# The Fu–Kane parity formula for the $\mathbb Z_2$ indices

## 1. Premises and conventions

The crystal has primitive vectors $\mathbf a_1,\mathbf a_2,\mathbf a_3$ and reciprocal vectors $\mathbf b_j$, with $\mathbf a_j\cdot\mathbf b_j=2\pi$ and $\mathbf a_l\cdot\mathbf b_j=0$ for $l\ne j$. A general reciprocal lattice vector is $\mathbf G$. For matrices, $*$, $T$ and $\dagger$ denote complex conjugate, transpose and adjoint.

- **P1. Independent electrons.** The one-electron Hamiltonian $H$ is lattice periodic and may contain spin–orbit coupling. Bloch states are $\psi_{n\mathbf k}=e^{i\mathbf k\cdot\mathbf r}u_{n\mathbf k}$, with cell-periodic spinors $u_{n\mathbf k}$. Inner products run over spin and one cell.
- **P2. Direct gap.** At every $\mathbf k$ the lowest $2N$ bands are separated from the higher ones, and the projector onto them is smooth in $\mathbf k$. These bands are called occupied. A gap common to all $\mathbf k$ is not required.
- **P3. Time reversal.** The antiunitary operator $\Theta=i\sigma_yK$, with $K$ complex conjugation, commutes with $H$. It obeys $\Theta^2=-1$.
- **P4. Inversion.** The unitary operator $P\psi(\mathbf r)=\psi(-\mathbf r)$ commutes with $H$. It leaves spin unchanged, so $P^2=1$ and $P\Theta=\Theta P$.

Both $\Theta$ and $P$ map the occupied space at $\mathbf k$ onto that at $-\mathbf k$. The two wave vectors are equivalent at the eight time-reversal invariant momenta (TRIM)

$$\boldsymbol\Lambda_i=\tfrac12\,(n_1\mathbf b_1+n_2\mathbf b_2+n_3\mathbf b_3),\qquad i=(n_1n_2n_3),\quad n_j\in\{0,1\}.$$

**Antiunitary lemma.** An antiunitary $A$ obeys $\langle Ax|Ay\rangle=\langle y|x\rangle$. If also $A^2=-1$, then

$$\langle a|Ab\rangle=\langle A^2b|Aa\rangle=-\langle b|Aa\rangle. \tag{1}$$

Setting $b=a$ shows that $Aa$ is orthogonal to $a$ (Kramers' theorem).

**Pfaffians.** For an antisymmetric $2N\times2N$ matrix $C$ and any matrix $B$ of that size,

$$(\operatorname{Pf}C)^2=\det C,\qquad \operatorname{Pf}(BCB^T)=\det B\,\operatorname{Pf}C. \tag{2}$$

For a $2\times2$ matrix, $\operatorname{Pf}C=C_{12}$. The Pfaffian of a block-diagonal matrix is the product of the Pfaffians of its blocks.

## 2. Definition of the indices

Sections 2 and 3 use P1–P3.

**Smooth periodic gauge.** Time reversal makes the Berry curvature, traced over the occupied bands, odd in $\mathbf k$. Its flux through each of the three coordinate planes of the Brillouin zone therefore vanishes: the three Chern numbers are zero. By the triviality theorem for Bloch bundles in up to three dimensions, vanishing Chern numbers imply an orthonormal frame $u_{1\mathbf k},\dots,u_{2N,\mathbf k}$ of the occupied space that is smooth for all $\mathbf k$ and periodic in the sense

$$\psi_{n,\mathbf k+\mathbf G}=\psi_{n\mathbf k},\qquad\text{that is,}\qquad u_{n,\mathbf k+\mathbf G}=e^{-i\mathbf G\cdot\mathbf r}u_{n\mathbf k}. \tag{3}$$

The frame vectors need not be energy eigenstates. "Gauge" means a frame of this kind from here on.

**Sewing matrix of $\Theta$.** Define

$$w_{mn}(\mathbf k)=\langle u_{m,-\mathbf k}|\Theta u_{n\mathbf k}\rangle,\qquad \Theta u_{n\mathbf k}=\sum_m u_{m,-\mathbf k}\,w_{mn}(\mathbf k). \tag{4}$$

It has three properties.

1. It is unitary, because $\Theta$ carries an orthonormal basis at $\mathbf k$ into one at $-\mathbf k$.
2. It is periodic. Under $\mathbf k\to\mathbf k+\mathbf G$ both vectors in the inner product acquire the factor $e^{i\mathbf G\cdot\mathbf r}$, which cancels.
3. It obeys $w(-\mathbf k)=-w(\mathbf k)^T$, by (1).

At a TRIM, properties 2 and 3 make $w$ antisymmetric, so $\operatorname{Pf}w(\boldsymbol\Lambda_i)$ exists.

**The square root.** Since $\mathbf k$-space is simply connected, $\det w=e^{i\phi(\mathbf k)}$ with a continuous real $\phi$. Property 3 and the even size of $w$ give $\det w(-\mathbf k)=\det w(\mathbf k)$. Hence $\phi(\mathbf k)-\phi(-\mathbf k)$ is a multiple of $2\pi$. It is continuous and vanishes at $\mathbf k=0$, so $\phi$ is even.

Likewise $\phi(\mathbf k+\mathbf G)-\phi(\mathbf k)$ is a constant multiple of $2\pi$. It vanishes at $\mathbf k=-\mathbf G/2$, so $\phi$ is periodic. Thus $\sqrt{\det w}=e^{i\phi/2}$ is continuous and periodic, and is fixed up to one overall sign.

**Indices.** With this branch, define

$$\delta_i=\frac{\sqrt{\det w(\boldsymbol\Lambda_i)}}{\operatorname{Pf}w(\boldsymbol\Lambda_i)}. \tag{5}$$

By (2), $\delta_i=\pm1$. The strong index $\nu_0$ and the weak indices $\nu_1,\nu_2,\nu_3$, each 0 or 1, are defined by

$$(-1)^{\nu_0}=\prod_{\text{all }i}\delta_i,\qquad (-1)^{\nu_j}=\prod_{i:\;n_j=1}\delta_i. \tag{6}$$

They are written $(\nu_0;\nu_1\nu_2\nu_3)$. The weak indices refer to the chosen basis $\mathbf b_j$.

## 3. The indices do not depend on the gauge

Any two gauges are related by a smooth periodic unitary matrix $U(\mathbf k)$:

$$u'_{n\mathbf k}=\sum_m u_{m\mathbf k}\,U_{mn}(\mathbf k).$$

Because $\Theta$ is antilinear, (4) gives

$$w'(\mathbf k)=U(-\mathbf k)^\dagger\,w(\mathbf k)\,U(\mathbf k)^*.$$

Write $\det U=e^{i\theta(\mathbf k)}$ with continuous $\theta$. Periodicity of $U$ allows integer winding numbers $r_j$:

$$\theta(\mathbf k+\mathbf b_j)=\theta(\mathbf k)+2\pi r_j.$$

The numerator of (5) transforms as

$$\sqrt{\det w'(\mathbf k)}=\pm\,e^{-i[\theta(\mathbf k)+\theta(-\mathbf k)]/2}\sqrt{\det w(\mathbf k)},$$

with one sign for all $\mathbf k$. At a TRIM, $U(-\boldsymbol\Lambda_i)=U(\boldsymbol\Lambda_i)$. Then (2) with $B=U^\dagger$ gives for the denominator

$$\operatorname{Pf}w'(\boldsymbol\Lambda_i)=e^{-i\theta(\boldsymbol\Lambda_i)}\operatorname{Pf}w(\boldsymbol\Lambda_i).$$

The points $\boldsymbol\Lambda_i$ and $-\boldsymbol\Lambda_i$ differ by $\sum_jn_j\mathbf b_j$. Dividing the last two equations therefore yields

$$\delta_i'=\pm\,e^{i[\theta(\boldsymbol\Lambda_i)-\theta(-\boldsymbol\Lambda_i)]/2}\,\delta_i=\pm(-1)^{n_1r_1+n_2r_2+n_3r_3}\,\delta_i. \tag{7}$$

A single $\delta_i$ thus depends on the gauge. Now multiply over the four TRIM with a fixed value of $n_1$. The overall sign occurs four times, and the exponents add to $4n_1r_1+2r_2+2r_3$, which is even. The product is unchanged, and the same holds for fixed $n_2$ or $n_3$.

Each weak index is one such product, and the strong index is the product of two. All four indices are gauge invariant, so they may be evaluated in any convenient gauge.

## 4. The sewing matrix of $P\Theta$

Now add P4. The operator $P\Theta$ is antiunitary, maps the occupied space at $\mathbf k$ onto itself, and obeys $(P\Theta)^2=P^2\Theta^2=-1$. By (1), every band is twofold degenerate at every $\mathbf k$. Define

$$v_{mn}(\mathbf k)=\langle u_{m\mathbf k}|P\Theta u_{n\mathbf k}\rangle,\qquad P\Theta u_{n\mathbf k}=\sum_m u_{m\mathbf k}\,v_{mn}(\mathbf k). \tag{8}$$

This matrix is smooth and unitary. By (1) it is antisymmetric at every $\mathbf k$. It is also periodic: $\Theta$ reverses $i$ and $P$ reverses $\mathbf r$, so $P\Theta$ commutes with the factor $e^{-i\mathbf G\cdot\mathbf r}$ in (3). Consequently $\operatorname{Pf}v(\mathbf k)$ is a smooth periodic function of modulus 1.

**Relation between $v$ and $w$.** Apply $\Theta$ and $P\Theta$ to a frame vector in both orders. The second operator conjugates the coefficients produced by the first:

$$\Theta\,(P\Theta)\,u_{n\mathbf k}=\sum_l u_{l,-\mathbf k}\,\big[w(\mathbf k)\,v(\mathbf k)^*\big]_{ln},$$

$$(P\Theta)\,\Theta\,u_{n\mathbf k}=\sum_l u_{l,-\mathbf k}\,\big[v(-\mathbf k)\,w(\mathbf k)^*\big]_{ln}.$$

The two operators commute, so the bracketed matrices are equal. Multiply from the right by $w^T$ and use $w^*w^T=1$:

$$v(-\mathbf k)=w(\mathbf k)\,v(\mathbf k)^*\,w(\mathbf k)^T.$$

Take the Pfaffian with (2), and use $\operatorname{Pf}(v^*)=1/\operatorname{Pf}v$:

$$\det w(\mathbf k)=\operatorname{Pf}v(\mathbf k)\,\operatorname{Pf}v(-\mathbf k). \tag{9}$$

## 5. The gauge with $\operatorname{Pf}v=1$

Under a change of gauge, (8) and (2) give

$$v'=U^\dagger v\,U^*,\qquad \operatorname{Pf}v'=\frac{\operatorname{Pf}v}{\det U}.$$

Choose

$$U(\mathbf k)=\operatorname{diag}\big(\operatorname{Pf}v(\mathbf k),\,1,\dots,1\big).$$

This multiplies the first frame vector by the phase $\operatorname{Pf}v$. By Section 4, $U$ is unitary, smooth and periodic, so the new frame is again a gauge. In it $\operatorname{Pf}v'=1$ at every $\mathbf k$.

Drop the primes. Equation (9) now gives $\det w=1$ at every $\mathbf k$. The continuous square root is constant, and we take it as $+1$. Then (5) becomes

$$\delta_i=\frac{1}{\operatorname{Pf}w(\boldsymbol\Lambda_i)}. \tag{10}$$

No branch has to be followed from one TRIM to another any more.

## 6. The Pfaffian at a TRIM

Fix $\boldsymbol\Lambda_i$. By (3), $\psi_{n,-\boldsymbol\Lambda_i}=\psi_{n\boldsymbol\Lambda_i}$. Restoring the plane-wave factors in (4) and (8) turns both sewing matrices into matrices within one set of Bloch states:

$$w_{mn}=\langle\psi_m|\Theta\psi_n\rangle,\qquad v_{mn}=\langle\psi_m|P\Theta\psi_n\rangle.$$

**A basis of definite parity.** The operator $P$ maps the occupied space at $\boldsymbol\Lambda_i$ onto itself. Since $P^2=1$, this space splits into eigenspaces of parity $\xi=\pm1$. The operator $\Theta$ preserves each of them, because it commutes with $P$ and $\xi$ is real. Kramers partners therefore have the same parity.

In one eigenspace pick a unit vector $\chi_1$ and set $\chi_2=\Theta\chi_1$. By (1) the two are orthogonal, and $\Theta\chi_2=-\chi_1$. The orthogonal complement of the pair is again invariant under $\Theta$, so the step can be repeated until both eigenspaces are exhausted. Since $H$ commutes with $P$ and $\Theta$, the vectors can be taken as energy eigenstates. The outcome is $N$ pairs $(\chi_{2m-1},\chi_{2m})$ with parities $\xi_m(\boldsymbol\Lambda_i)$.

In this basis the sewing matrices are block diagonal:

$$\tilde w=\bigoplus_{m=1}^N J,\qquad \tilde v=\bigoplus_{m=1}^N\xi_mJ,\qquad J=\begin{pmatrix}0&-1\\1&0\end{pmatrix}.$$

With $\operatorname{Pf}J=-1$,

$$\operatorname{Pf}\tilde w=(-1)^N,\qquad \operatorname{Pf}\tilde v=(-1)^N\prod_{m=1}^N\xi_m.$$

**Return to the frame.** At this one point the frame is $\psi_n=\sum_m\chi_mW_{mn}$ with a unitary $W$. Hence $w=W^\dagger\tilde wW^*$ and $v=W^\dagger\tilde vW^*$. Both Pfaffians acquire the same factor $\det W^\dagger$, which cancels in their ratio:

$$\frac{\operatorname{Pf}v(\boldsymbol\Lambda_i)}{\operatorname{Pf}w(\boldsymbol\Lambda_i)}=\prod_{m=1}^N\xi_m(\boldsymbol\Lambda_i). \tag{11}$$

This holds in every gauge. The basis $\chi$ need not be continued away from the TRIM.

## 7. The parity formula

In the gauge of Section 5, the left side of (11) is $\delta_i$ by (10). Insert this in (6). Under P1–P4,

$$\boxed{\;\delta_i=\prod_{m=1}^N\xi_m(\boldsymbol\Lambda_i),\qquad(-1)^{\nu_0}=\prod_{\text{all }i}\delta_i,\qquad(-1)^{\nu_j}=\prod_{i:\;n_j=1}\delta_i\;} \tag{12}$$

The first equality refers to the gauge $\operatorname{Pf}v=1$ with $\sqrt{\det w}=+1$. The indices hold in every gauge, by Section 3. From here on $\delta_i$ denotes the parity product.

**Counting.** Each Kramers pair enters once. A product over all $2N$ occupied states would be $\prod_m\xi_m^2=1$ at every TRIM.

**Choice of inversion centre.** Let $\mathbf R=\sum_jr_j\mathbf a_j$ be a lattice vector. Inversion about $\mathbf R/2$ is $P$ followed by translation through $\mathbf R$. It multiplies each parity at $\boldsymbol\Lambda_i$ by $e^{-i\boldsymbol\Lambda_i\cdot\mathbf R}=(-1)^{\sum_jn_jr_j}$, and so multiplies $\delta_i$ by $(-1)^{N\sum_jn_jr_j}$. This factor has the form (7), and the indices are unchanged.

**Band inversion.** Suppose that at one TRIM $(n_1n_2n_3)$ an occupied pair is exchanged with an empty pair of opposite parity, and that P2 holds before and after. Then that $\delta_i$ changes sign, and

$$\nu_0\to\nu_0+1,\qquad\nu_j\to\nu_j+n_j\pmod 2. \tag{13}$$

An exchange of pairs of equal parity leaves the indices unchanged.

**Rhombohedral lattice.** Let a threefold rotation about an axis through the inversion centre be a symmetry that permutes $\mathbf a_1,\mathbf a_2,\mathbf a_3$ cyclically. It commutes with $P$ and permutes the $n_j$, so TRIM related by it have equal $\delta_i$. Label the four classes as follows:

- $\Gamma$: $(000)$;
- $L$: $(100),(010),(001)$;
- $X$: $(011),(101),(110)$;
- $T$: $(111)$.

The four TRIM with $n_j=1$ are one $L$, two $X$ and $T$. Since $\delta_i^2=1$, (12) reduces to

$$(-1)^{\nu_0}=\delta_\Gamma\,\delta_L\,\delta_X\,\delta_T,\qquad(-1)^{\nu_1}=(-1)^{\nu_2}=(-1)^{\nu_3}=\delta_L\,\delta_T. \tag{14}$$

## 8. Illustration: a model for Sb and Bi

Represent an elemental crystal such as Sb or Bi by a rhombohedral model with two like atoms per cell and an inversion centre midway between them. The structure, the orbitals and all parameters are assumed. The results are the model's, and no parameter set is assigned to either element.

**Hamiltonian.** Keep one even and one odd Kramers pair of orbitals per cell, both assigned to the inversion centre. The factor $e^{-i\mathbf G\cdot\mathbf r}$ in (3) is then 1. Pauli matrices $\tau$ act on the orbital label and $\sigma$ on spin, with $P=\tau_z$ and $\Theta=i\sigma_yK$.

Put $k_j=\mathbf k\cdot\mathbf a_j$ and $s_j=\sin k_j$. The threefold axis is $z$, and $\mathbf e_j$ is the unit vector in the $xy$ plane at angle $2\pi(j-1)/3$ from $x$. Take

$$H(\mathbf k)=M(\mathbf k)\,\tau_z+\gamma\sum_js_j\,\tau_y+\lambda\,\tau_x\sum_js_j\,\mathbf e_j\cdot\boldsymbol\sigma,$$

$$M(\mathbf k)=m+t\sum_j\cos k_j+t'\sum_{j<l}\cos(k_j-k_l).$$

Here $2m$ is the on-site splitting of the two pairs, $t$, $t'$ and $\gamma$ are hopping energies, and $\lambda$ is a spin–orbit energy. The lower two bands are occupied, so $N=1$.

**Symmetries.** The function $M$ is even in $\mathbf k$, and $\tau_z$ is even under both $P$ and $\Theta$. The $s_j$ are odd in $\mathbf k$, and $\tau_y$ and $\tau_x\boldsymbol\sigma$ are odd under both operators. Each operator therefore maps $H(\mathbf k)$ to $H(-\mathbf k)$, as P3 and P4 require. A cyclic permutation of the $k_j$ is equivalent to a spin rotation by $2\pi/3$ about $z$, so (14) applies.

**Gap.** The matrices $\tau_z$, $\tau_y$, $\tau_x\sigma_x$ and $\tau_x\sigma_y$ anticommute and square to 1. With $\mathbf e_j\cdot\mathbf e_l=-1/2$ for $j\ne l$, the twofold degenerate energies are $\pm E$, where

$$E^2=M^2+\gamma^2\Big(\sum_js_j\Big)^2+\frac{\lambda^2}{2}\sum_{j<l}(s_j-s_l)^2.$$

Let $\gamma$ and $\lambda$ be nonzero. The last term vanishes when the three $s_j$ are equal, and the middle term then vanishes when they are all zero, which means that $\mathbf k$ is a TRIM. So P2 holds throughout the zone if and only if $M\ne0$ at all eight TRIM.

**Parities.** At a TRIM, $H=M\tau_z$. The occupied pair has energy $-|M|$, hence $\delta_i=-\operatorname{sgn}M(\boldsymbol\Lambda_i)$. Setting $k_j=\pi n_j$ gives

$$M_\Gamma=m+3t+3t',\qquad M_L=m+t-t',$$

$$M_X=m-t-t',\qquad M_T=m-3t+3t'.$$

**Numbers.** Assume $t=-0.3$ eV, $t'=0.4$ eV, $\gamma=0.3$ eV and $\lambda=0.4$ eV, together with the three assumed values of $m$ in the table. Energies are in eV, and the indices follow from (14).

| $m$ | $M_\Gamma$ | $M_L$ | $M_X$ | $M_T$ | $(\delta_\Gamma,\delta_L,\delta_X,\delta_T)$ | $(\nu_0;\nu_1\nu_2\nu_3)$ |
|---|---|---|---|---|---|---|
| $1.0$ | $1.3$ | $0.3$ | $0.9$ | $3.1$ | $(-1,-1,-1,-1)$ | $(0;000)$ |
| $0.4$ | $0.7$ | $-0.3$ | $0.3$ | $2.5$ | $(-1,1,-1,-1)$ | $(1;111)$ |
| $-0.1$ | $0.2$ | $-0.8$ | $-0.2$ | $2.0$ | $(-1,1,1,-1)$ | $(0;111)$ |

Between the first and second rows the gap closes at the three $L$ points, at $m=t'-t=0.7$ eV. By (13), these three inversions add 3 to $\nu_0$ and 1 to each $\nu_j$, so all four indices change. The direct gap at $L$ is $2|M_L|=0.6$ eV in both rows; what differs there is the parity of the occupied pair.

Between the second and third rows the gap closes at the three $X$ points, at $m=t+t'=0.1$ eV. These inversions add 3 to $\nu_0$ and 2 to each $\nu_j$. The strong index returns to zero and the weak indices stay at 1.

For every $m$ between these two values, $M_L$ is negative while $M_\Gamma$, $M_X$ and $M_T$ are positive. Throughout that interval the occupied bands of the model are in the strong topological class $(1;111)$.

Two zero crossings bound this interval in the plot of $M$ at the TRIM against $m$, with $t=-0.3$ eV and $t'=0.4$ eV held fixed: $M_X$ changes sign at $m=0.1$ eV and $M_L$ at $m=0.7$ eV. Over the range shown $M_\Gamma$ stays positive, as does $M_T$, which lies higher still and is not drawn. The indices are therefore $(0;111)$ to the left of both crossings, $(1;111)$ between them and $(0;000)$ to the right.

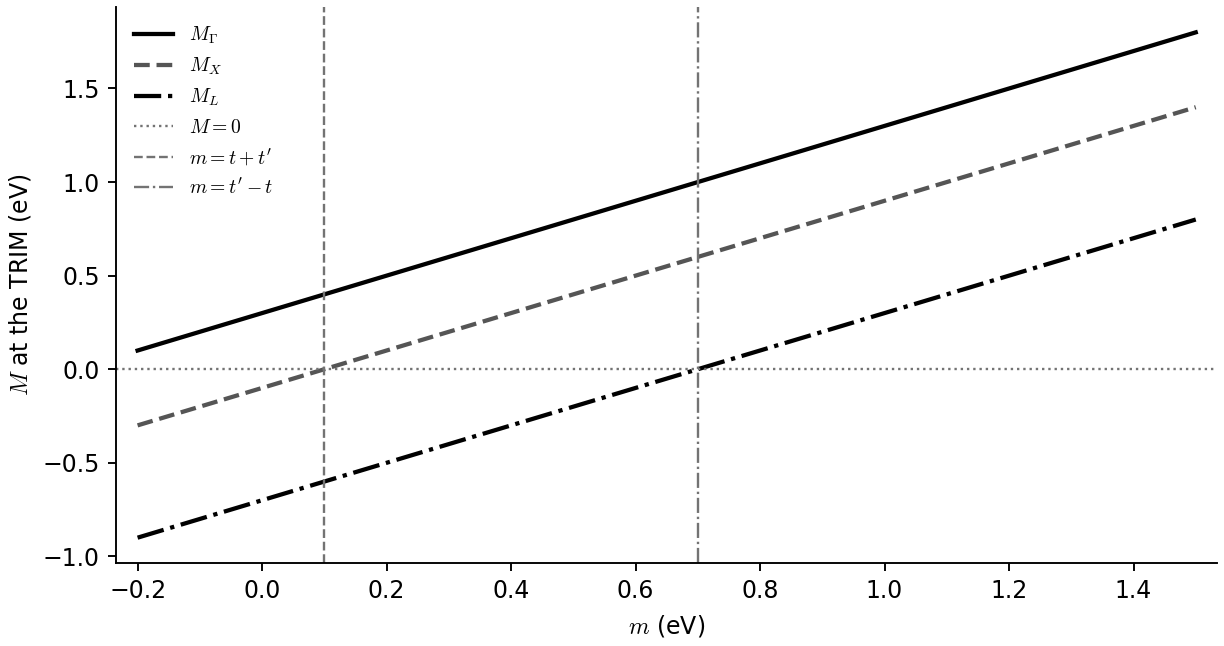

